An electron can pass between two neighbouring metal ions by way of the oxygen ions they share. Let $V_\pi$ be the coupling between a metal d orbital and an oxygen p orbital, and let the oxygen level lie $D$ below the metal level. When the coupling is weak, the size of the hopping is simply $V_\pi^2/D$.

**Problem.** For $D=3.0$ eV, up to what $V_\pi$ is this formula good to 10 %? Can it be used at $V_\pi=0.9$ eV?

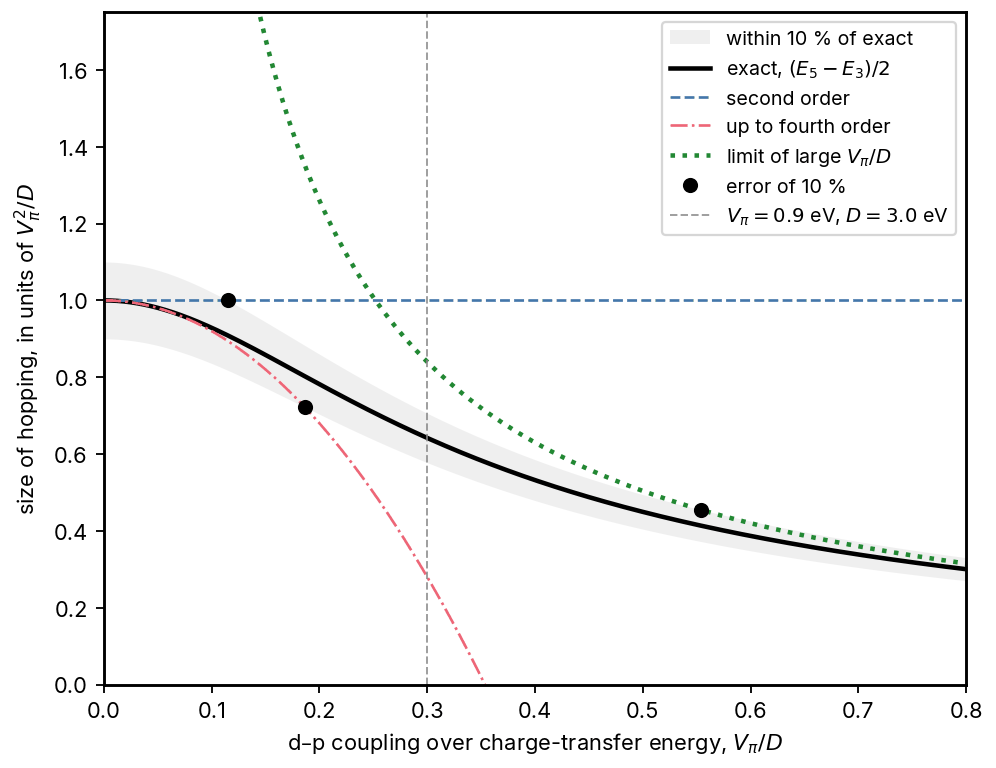

**The exact result.** The model has two metal ions with ten oxygens around them. It leaves out spin-orbit coupling and any direct hopping from metal to metal or oxygen to oxygen. The electron's two shared states, spread over both metals, have energies $E_5$ and $E_3$ above the uncoupled metal level, given by

$$E_N(E_N+D)=N V_\pi^2,\qquad N=5 \text{ or } 3.$$

$N$ differs because the shared oxygens couple to only one of the two states. Half the gap between them is the size of the hopping, drawn in black.

**Step 1: find the limit.** The blue dashed line is the simple formula. Follow it from the left until it leaves the grey band, at the first black dot. There $V_\pi/D\approx0.11$, so

$$V_\pi\approx0.11\times3.0\text{ eV}\approx0.3\text{ eV}.$$

**Step 2: check the limit without the exact curve.** The next approximation, the salmon curve, is $1-8(V_\pi/D)^2$. The simple formula should fail by about 10 % when the term it drops reaches 0.1:

$$V_\pi/D\approx\sqrt{0.1/8}\approx0.11.$$

The first neglected term has predicted where the dot lies.

**Step 3: test 0.9 eV.** The simple formula gives $0.81/3.0=0.27$ eV. Read the height of the black curve at the vertical dashed line and multiply it by 0.27 eV. The result is about 0.17 eV, so the simple formula is more than half as large again as it should be.

Adding the next term doesn't rescue it: at the same vertical line, compare how far the salmon and blue curves lie from the black one.

**Step 4: see why 0.3 is not small.** Solving for the energy gives

$$E_N=-\frac D2+\sqrt{\frac{D^2}{4}+NV_\pi^2}.$$

The simple formula needs $NV_\pi^2$ to be much smaller than $D^2/4$. For $N=5$, in units of $D^2$, the comparison is $5\times0.3^2=0.45$ against $0.25$. Many oxygens act together, and their number counts as well as the ratio $V_\pi/D$.

**Answer.** With $D=3.0$ eV, use $V_\pi^2/D$ up to $V_\pi\approx0.3$ eV. At 0.9 eV, use the exact expression. For very strong coupling, $E_N\approx\sqrt N\,V_\pi$, and another simple formula takes over:

$$\frac{\sqrt5-\sqrt3}{2}\,V_\pi\approx0.25\,V_\pi.$$

This is the green dotted curve. Its range begins at the right-hand dot; multiply that dot's horizontal position by $D$ to find the coupling required.